\section*{Five functions for a fixed linear molecule}

A linear molecule is held with its axis along $z$. One photon removes one electron, which leaves in the direction with polar angle $\theta$. The premises are fixed nuclei, the electric dipole approximation, a nondegenerate, totally symmetric initial state, and no spin--orbit coupling. All states of the ion and of spin that the detector does not distinguish are summed.

The associated Legendre functions carry no alternating sign:
\begin{equation}
P_L^N(\cos\theta)=\sin^N\!\theta\,\left.\frac{d^N P_L(x)}{dx^N}\right|_{x=\cos\theta},
\end{equation}
so that $P_2^1(\cos\chi)=3\sin\chi\cos\chi$ and $P_2^2(\cos\chi)=3\sin^2\chi$. At each stop marked \emph{Predict}, write down your answer before reading on.

\subsection*{Problem 1. What symmetry leaves over}

Let $A_j^{(n)}$ be the amplitude for emission along $\hat k$ caused by the dipole component $r_j$, with $n$ labelling the summed states. Light with unit polarisation vector $\boldsymbol\epsilon$ and time factor $e^{-i\omega t}$ gives, up to a common factor,
\begin{equation}
I=\sum_n\Big|\sum_j\epsilon_jA_j^{(n)}\Big|^2=\sum_{ij}\epsilon_i^*M_{ij}\epsilon_j,\qquad
M_{ij}=\sum_n A_i^{(n)*}A_j^{(n)} .
\end{equation}
Find how many real functions of $\theta$ are needed to know $M$.

\emph{Predict.} A Hermitian $3\times3$ matrix holds nine real numbers. How many survive when the molecule is linear?

\textbf{Solution.} A rotation about the axis turns the electron direction and the light together, so only their relative azimuth matters. Choose the $x$ axis so that the electron leaves in the half plane $y=0$, $x>0$. The entries of $M$ then depend on $\theta$ alone.

The reflection $y\to-y$ maps the molecule onto itself and leaves this electron direction unchanged. With $R=\mathrm{diag}(1,-1,1)$ this requires $M=RMR$. The product $RMR$ reverses the signs of $M_{xy}$ and $M_{yz}$, so both vanish:
\begin{equation}
M=\begin{pmatrix}M_{xx}&0&M_{zx}^*\\0&M_{yy}&0\\M_{zx}&0&M_{zz}\end{pmatrix}.
\end{equation}
Three real diagonal entries and one complex entry remain. The answer is five real functions.

\subsection*{Problem 2. Linear polarisation}

Let the polarisation make the angle $\chi$ with the axis, and let $\phi$ be the azimuth of the electron minus that of the polarisation. Express $I$ through Legendre functions of $\chi$.

\emph{Predict.} Which of the five functions cannot appear when $\boldsymbol\epsilon$ is real?

\textbf{Solution.} In the axes of Problem 1 the polarisation has azimuth $-\phi$:
\begin{equation}
\boldsymbol\epsilon=(\sin\chi\cos\phi,\,-\sin\chi\sin\phi,\,\cos\chi).
\end{equation}
Insertion into the quadratic form gives
\begin{align}
I={}&M_{zz}\cos^2\chi+\sin^2\chi\,(M_{xx}\cos^2\phi+M_{yy}\sin^2\phi)\nonumber\\
&+2\sin\chi\cos\chi\cos\phi\,\mathrm{Re}\,M_{zx}.
\end{align}
The imaginary part of $M_{zx}$ has dropped out, because a real vector weights $M_{zx}$ and $M_{zx}^*$ equally.

Now use $\cos^2\chi=\tfrac13(1+2P_2)$, $\sin^2\chi=\tfrac23(1-P_2)$ and $\cos^2\phi=\tfrac12(1+\cos2\phi)$. Collecting terms yields
\begin{align}
I={}&F_{00}+F_{20}P_2(\cos\chi)+F_{21}P_2^1(\cos\chi)\cos\phi\nonumber\\
&+F_{22}P_2^2(\cos\chi)\cos2\phi,
\end{align}
with
\begin{align}
F_{00}&=\tfrac13(M_{xx}+M_{yy}+M_{zz}),&
F_{20}&=\tfrac13(2M_{zz}-M_{xx}-M_{yy}),\nonumber\\
F_{21}&=\tfrac23\,\mathrm{Re}\,M_{zx},&
F_{22}&=\tfrac16(M_{xx}-M_{yy}).
\end{align}
The light direction enters through four known functions, and the molecule enters through four functions of $\theta$.

\subsection*{Problem 3. How much structure can each function have?}

Keep partial waves of the photoelectron up to $l_{\max}$. Find the Legendre series of each $F$.

\emph{Predict.} An amplitude stops at $l_{\max}$. Where does an intensity stop?

\textbf{Solution.} Let the emptied orbital have axial angular momentum $\lambda$, and let $\mu=0,\pm1$ label the spherical components of the dipole. Conservation of axial angular momentum gives
\begin{equation}
A_\mu^{(\lambda)}=\sum_{l\le l_{\max}}D_{l\lambda\mu}\,Y_{l,\lambda+\mu}(\hat k).
\end{equation}
An entry of $M$ contains products $Y_{l,\lambda+\mu}^*Y_{l',\lambda+\mu'}$. The product theorem for spherical harmonics expands each one in functions $Y_{L,\mu'-\mu}$ with $|l-l'|\le L\le l+l'$ and $l+l'+L$ even. The order $\mu'-\mu$ does not contain $\lambda$, so the sum over $\lambda$ leaves it unchanged.

The orders can now be read off:
\begin{itemize}
\item $M_{zz}$ and $M_{xx}+M_{yy}$ pair equal $\mu$ and have order 0.
\item $M_{zx}$ pairs $\mu=0$ with $\mu'=\pm1$ and has order $\pm1$.
\item $M_{xx}-M_{yy}$ pairs $\mu=\pm1$ with $\mu'=\mp1$ and has order $\pm2$.
\end{itemize}
In the half plane of the electron $Y_{L,\pm N}$ is proportional to $P_L^N(\cos\theta)$. Hence
\begin{equation}
F_{KN}(\theta)=\sum_{L=N}^{2l_{\max}}C_{KNL}\,P_L^N(\cos\theta).
\end{equation}
The second index of $F$ fixes the order of its Legendre functions. The same series with $N=1$ holds for $\mathrm{Im}\,M_{zx}$.

A wave with $l=3$ and $m=0$ shows the upper end of the sum:
\begin{equation}
P_3^2=\sum_{L=0,2,4,6}c_LP_L,\qquad
c_L=(2L+1)\begin{pmatrix}3&3&L\\0&0&0\end{pmatrix}^{2}.
\end{equation}
Here $P_3^2$ means the square of $P_3(\cos\theta)$. The coefficients are $c_0=0.143$, $c_2=0.190$, $c_4=0.234$ and $c_6=0.433$. The last one is not zero, so the limit $2l_{\max}$ is reached.

\subsection*{Problem 4. The missing function}

Replace the light by a circularly polarised beam of helicity $h=\pm1$. Its propagation direction $\mathbf n$ takes over the role of the polarisation vector: $\chi$ is the angle between $\mathbf n$ and the axis, and $\phi$ is the azimuth of the electron minus that of $\mathbf n$. Find $I_h$.

\emph{Predict.} Do the four terms of Problem 2 keep their coefficients?

\textbf{Solution.} Let $\mathbf a,\mathbf b,\mathbf n$ be a right-handed orthonormal triad and $\boldsymbol\epsilon=(\mathbf a+ih\mathbf b)/\sqrt2$. Then
\begin{equation}
\epsilon_i^*\epsilon_j=\tfrac12(\delta_{ij}-n_in_j)+\tfrac{ih}{2}\sum_k\varepsilon_{ijk}n_k .
\end{equation}
The first part gives half of $\mathrm{tr}\,M-I_{\rm lin}(\mathbf n)$, where $I_{\rm lin}(\mathbf n)$ is the result of Problem 2 for linear polarisation along $\mathbf n$. Since $\mathrm{tr}\,M=3F_{00}$, the constant term stays $F_{00}$ and the other three terms are multiplied by $-\tfrac12$.

The second part meets the pair $M_{zx}$, $M_{zx}^*$ and gives $-h\,n_y\,\mathrm{Im}\,M_{zx}$. With $n_y=-\sin\chi\sin\phi$ the result is
\begin{align}
I_h={}&F_{00}-\tfrac12F_{20}P_2(\cos\chi)-\tfrac12F_{21}P_2^1(\cos\chi)\cos\phi\nonumber\\
&-\tfrac12F_{22}P_2^2(\cos\chi)\cos2\phi+hF_{11}\sin\chi\sin\phi,\\
F_{11}={}&\mathrm{Im}\,M_{zx}.
\end{align}
Half the difference $I_+-I_-$ isolates $F_{11}$, the fifth function.

\subsection*{Problem 5. A $\sigma$ hole and the sign of a phase}

Let the emptied orbital have $\sigma$ symmetry. Show what the five functions say about the outgoing $\sigma$ and $\pi$ waves.

\emph{Predict.} Linear light yields the cosine of a phase difference. What does the cosine leave open?

\textbf{Solution.} The component $r_z$ excites $\sigma$ waves. The component $r_x$ excites $\pi$ waves proportional to the cosine of the electron azimuth, and $r_y$ excites $\pi$ waves proportional to its sine. In the half plane of the electron the sine is zero. The amplitudes there are
\begin{equation}
A_z=S(\theta)=\sum_l s_lP_l,\qquad A_x=P(\theta)=\sum_l p_lP_l^1,\qquad A_y=0,
\end{equation}
with complex $s_l$ and $p_l$. Therefore $M_{yy}=0$ and $M_{zx}=S^*P$, and
\begin{align}
F_{00}&=\tfrac13(|S|^2+|P|^2),&F_{20}&=\tfrac13(2|S|^2-|P|^2),&F_{22}&=\tfrac16|P|^2,\nonumber\\
F_{21}&=\tfrac23|S||P|\cos\delta,&F_{11}&=|S||P|\sin\delta,&&
\end{align}
where $\delta(\theta)=\arg P-\arg S$. The moduli follow from $|S|^2=F_{00}+F_{20}$ and $|P|^2=6F_{22}$. Adding the squares of cosine and sine gives a relation among all five functions:
\begin{equation}
\tfrac94F_{21}^2+F_{11}^2=6F_{22}\,(F_{00}+F_{20}).
\end{equation}
Linear light thus fixes $\cos\delta$ and the magnitude of $F_{11}$, which leaves the choice between $\delta$ and $-\delta$. Circular light supplies the sign. For $F_{11}\neq0$ and $-\pi<\delta<\pi$,
\begin{equation}
\delta=\mathrm{sgn}(F_{11})\,\arccos\frac{3F_{21}}{2\sqrt{6F_{22}(F_{00}+F_{20})}} .
\end{equation}

\subsection*{Problem 6. N$_2$ with a hole in the N 1s shell}

The two N 1s orbitals of N$_2$ combine into $1\sigma_g$ and $1\sigma_u$. Expand the photoelectron about the midpoint of the molecule. Find what parity adds to the general form, first for each hole and then for a detector that does not separate them.

\emph{Predict.} Let the electron leave perpendicular to the axis. Which component of the light can eject it if the hole is $g$, and which if the hole is $u$?

\textbf{Solution.} The dipole operator is odd under inversion. A $g$ hole therefore sends out odd $l$, and a $u$ hole sends out even $l$. In both cases $l+l'$ is even, so by Problem 3 the five series contain even $L$ alone.

At $\theta=\pi/2$ the functions $P_l$ vanish for odd $l$, and the functions $P_l^1$ vanish for even $l$. Thus $S_g=0$ and $P_u=0$ there, and
\begin{align}
I_g(\pi/2)&=|P_g|^2\sin^2\chi\cos^2\phi,&I_u(\pi/2)&=|S_u|^2\cos^2\chi .
\end{align}
Wherever these intensities do not vanish identically, the ratio $F_{20}/F_{00}$ at $\theta=\pi/2$ is $-1$ for the $g$ hole and $2$ for the $u$ hole. No dipole amplitude enters either value.

\textbf{A model with numbers.} Take the following assumed amplitudes in a common arbitrary unit, with phases in radians; they are parameters of a model, not data for N$_2$. For the $g$ hole,
\begin{align}
s_1&=1.0,&s_3&=1.2\,e^{1.5i},&p_1&=0.9\,e^{0.6i},&p_3&=0.3\,e^{1.0i},
\end{align}
and for the $u$ hole,
\begin{align}
s_0&=0.8,&s_2&=0.9\,e^{1.1i},&p_2&=0.4\,e^{(-0.5)i}.
\end{align}
At $\theta=\pi/4$ the formulas of Problem 5 give these values, the last column being the sum of the other two:

\begin{center}
\begin{tabular}{lccc}
 & $g$ hole & $u$ hole & sum\\ \hline
$F_{00}$ & $0.572$ & $0.405$ & $0.977$\\
$F_{20}$ & $-0.0483$ & $0.449$ & $0.401$\\
$F_{21}$ & $0.254$ & $0.278$ & $0.532$\\
$F_{22}$ & $0.199$ & $0.0600$ & $0.259$\\
$F_{11}$ & $0.692$ & $-0.365$ & $0.327$
\end{tabular}
\end{center}

The phase formula returns $\delta_g=1.07$ rad and $\delta_u=-0.719$ rad. The two signs differ, and linear light alone would have left both open.

The sign can be seen in one geometry. With $\chi=\phi=\pi/2$ the helicity asymmetry is
\begin{equation}
\frac{I_+-I_-}{I_++I_-}=\frac{2F_{11}}{3F_{00}},
\end{equation}
which equals $0.807$ for the $g$ hole and $-0.601$ for the $u$ hole.

\textbf{Unseparated holes.} \emph{Predict.} Does the phase formula still work on the summed column?

The matrices $M$ add, so the general form of Problems 2 and 4 survives. The relation of Problem 5 does not: for the summed column its left side is $0.744$ and its right side is $2.14$. The off-diagonal entry is now $S_g^*P_g+S_u^*P_u$, a sum of two terms with different phases, and no single $\delta$ belongs to it.

Emission at $\theta=\pi/2$ still separates the holes through the light:
\begin{equation}
I_{g+u}(\pi/2)=|S_u|^2\cos^2\chi+|P_g|^2\sin^2\chi\cos^2\phi .
\end{equation}
Polarisation along the axis selects the $u$ hole. Polarisation perpendicular to the axis and along the electron direction selects the $g$ hole. In the model these two intensities are $0.516$ and $0.266$.

The ratio $F_{20}/F_{00}$ is plotted against $\theta$ for each hole separately, with the assumed amplitudes of the model held fixed. Along the axis both curves have the value 2, whereas at $\theta=\pi/2$ the $g$ hole gives $-1$ and the $u$ hole gives 2, as parity demands. Both curves are symmetric about $\theta=\pi/2$, because their series contain even $L$ alone.

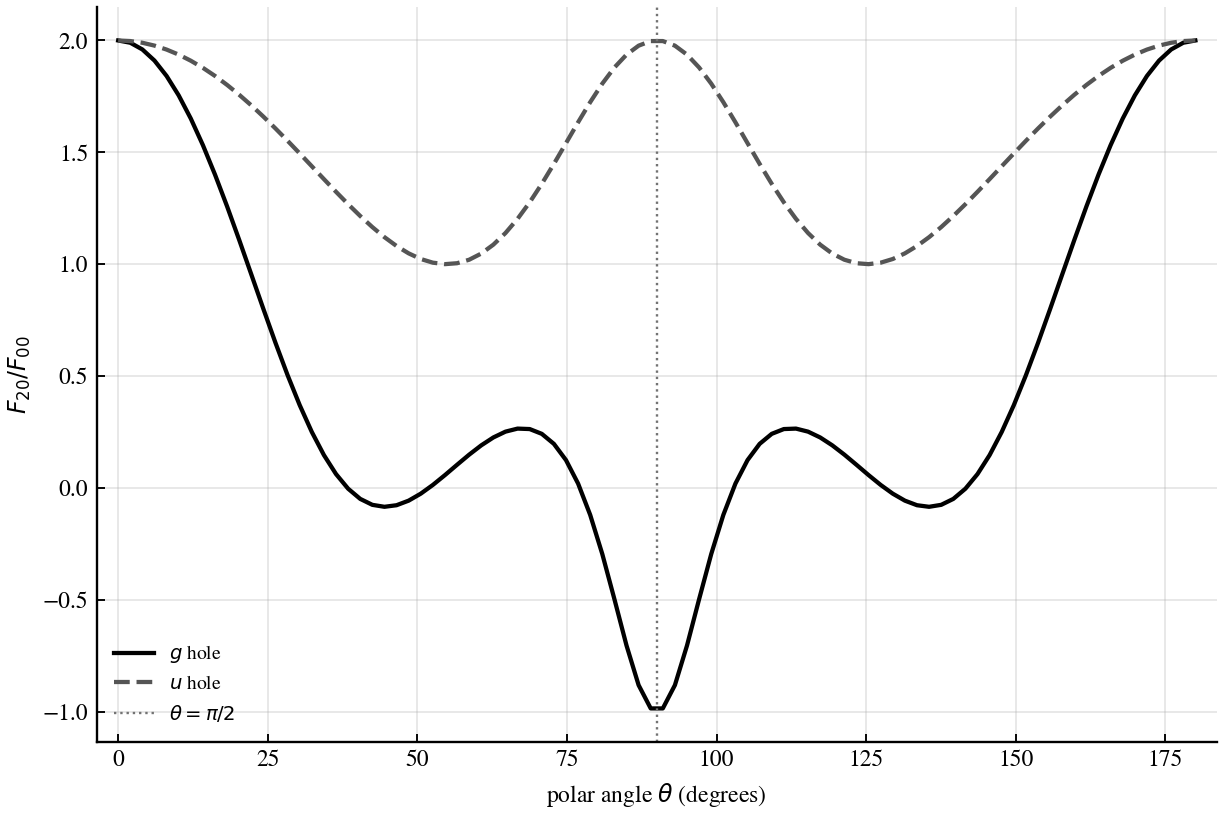

\textbf{Localised holes.} Let $A_g$ and $A_u$ be the full amplitudes for one polarisation, and form the combinations $A_\pm=(A_g\pm A_u)/\sqrt2$, which describe a hole on one atom or the other. Then
\begin{equation}
|A_\pm|^2=\tfrac12\left(|A_g|^2+|A_u|^2\right)\pm\mathrm{Re}(A_g^*A_u).
\end{equation}
Under $\hat k\to-\hat k$ the amplitude $A_g$ changes sign and $A_u$ does not. The interference term is therefore odd and brings in odd $L$. It cancels in $|A_+|^2+|A_-|^2=|A_g|^2+|A_u|^2$, so the unseparated distribution is the same in the localised and the delocalised description.